## Seed noise through a saturated ArF amplifier

**Problem.** A multipass ArF amplifier for lithography is modelled as one path of length $L$ with uniform small-signal gain coefficient $g_0$ and $g_0L=$ 8. Each section of gas is saturated by one pass alone. The model has these premises:

- The gain is homogeneously saturated and follows the local intensity quasi-steadily.
- There is no background loss and no amplified spontaneous emission.
- Pulses are rectangular, with fixed duration and uniform, fixed beam area, so relative energy noise equals relative intensity noise.
- $g_0L$ is the same for every pulse.

The assumed saturation intensity is $I_s=$ 10⁶ W/cm². The seed has intensity $I_\text{in}=$ 5 × 10⁴ W/cm² and relative rms energy noise $\sigma_\text{in}=$ 5 %.

Find (a) the output intensity, (b) the output noise to first order in the fluctuation, and (c) the output noise if the mean seed is reduced to 100 W/cm² with the same relative noise.

## Solution

**Step 1: the path law.** The local gain coefficient is $g_0/(1+I/I_s)$, so

$$\frac{dI}{dz}=\frac{g_0 I}{1+I/I_s}.$$

*Pause: how would you separate the variables?*

Put all intensities on the left:

$$\left(\frac1I+\frac1{I_s}\right)dI=g_0\,dz .$$

Integrating from the seed to the output gives

$$\ln\frac{I_\text{out}}{I_\text{in}}+\frac{I_\text{out}-I_\text{in}}{I_s}=g_0L .$$

Every term is dimensionless.

**Step 2: the output.** Let $x=I_\text{in}/I_s$ and $y=I_\text{out}/I_s$. Exponentiating the path law gives $ye^y=xe^{x+g_0L}$, hence $y=W(xe^{x+g_0L})$, where $W$ is the principal Lambert function.

Here $x=$ 0.0500 and $y=$ 3.74. Multiplying $y$ by $I_s$ gives

**(a)** $I_\text{out}=$ 3.74 × 10⁶ W/cm².

**Step 3: a small change of seed.** *Predict: if the seed rises by a small fraction, does the output rise by the same fraction?*

Differentiate the path law at fixed $g_0L$:

$$\left(\frac1{I_\text{out}}+\frac1{I_s}\right)dI_\text{out}=\left(\frac1{I_\text{in}}+\frac1{I_s}\right)dI_\text{in}.$$

With $d\ln I=dI/I$, this becomes

$$T\equiv\frac{d\ln I_\text{out}}{d\ln I_\text{in}}=\frac{1+I_\text{in}/I_s}{1+I_\text{out}/I_s}.$$

Since $I_\text{out}>I_\text{in}$, $T<1$: the output rises by a smaller fraction. The path law shows why. A stronger seed extracts more intensity, $I_\text{out}-I_\text{in}$, which lowers the logarithmic gain $\ln(I_\text{out}/I_\text{in})$.

**Step 4: the noise.** To first order, $\sigma_\text{out}=T\sigma_\text{in}$. The transfer factor is $T=$ 0.222, so

**(b)** $\sigma_\text{out}=$ 1.11 %.

As a check, solve the path law for seeds 5 % above and below the mean. Half the difference between the two outputs, divided by the nominal output, is 1.11 %.

**Step 5: the weaker seed.** *Predict: with $g_0L$ unchanged, will the damping be stronger or weaker?*

The path law now gives $I_\text{out}=$ 2.36 × 10⁵ W/cm², which is below $I_s$, whereas the output in (a) is above it. The transfer factor rises to $T=$ 0.809, and

**(c)** $\sigma_\text{out}=$ 4.05 %.

The damping is weaker. Both cases have the same $g_0L$, so the difference comes from how far the seed drives the amplifier into saturation.

The output noise starts close to the seed noise at weak seeds, falls to a minimum as the seed is raised, and then climbs again as the numerator $1+I_\text{in}/I_s$ of $T$ grows. The curve is the first-order result $\sigma_\text{out}=T\sigma_\text{in}$ against the mean seed intensity, with $g_0L=$ 8, $I_s=$ 10⁶ W/cm² and $\sigma_\text{in}=$ 5 % held fixed. The vertical lines mark the seeds of (b) and (c).

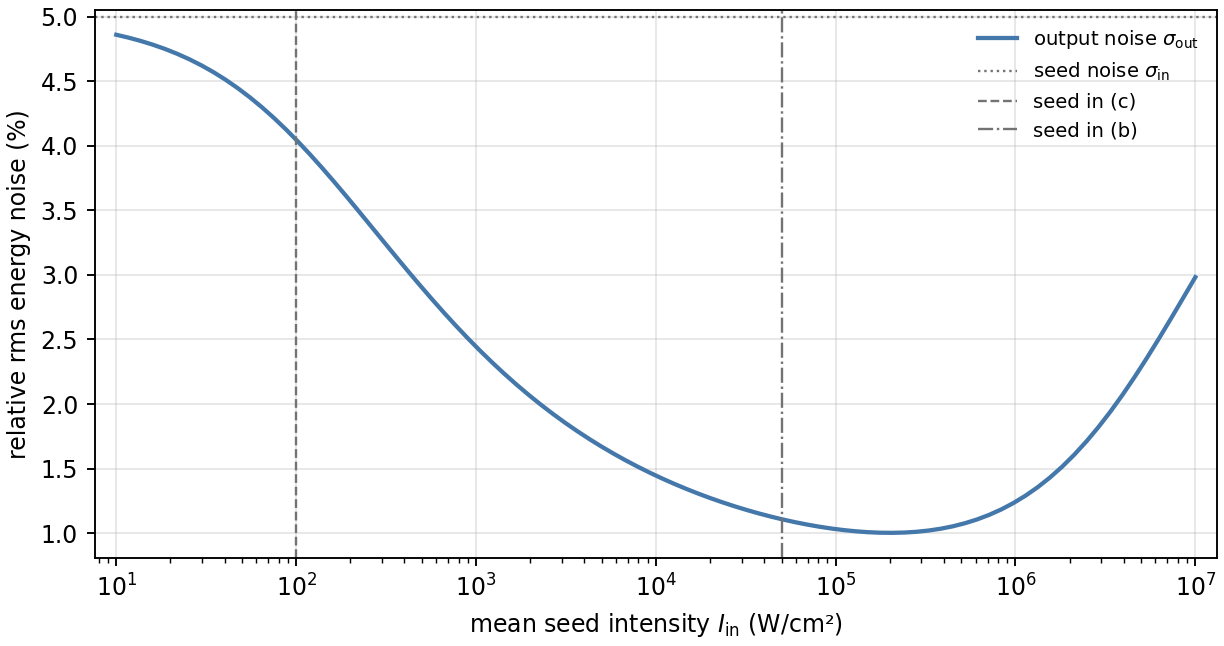

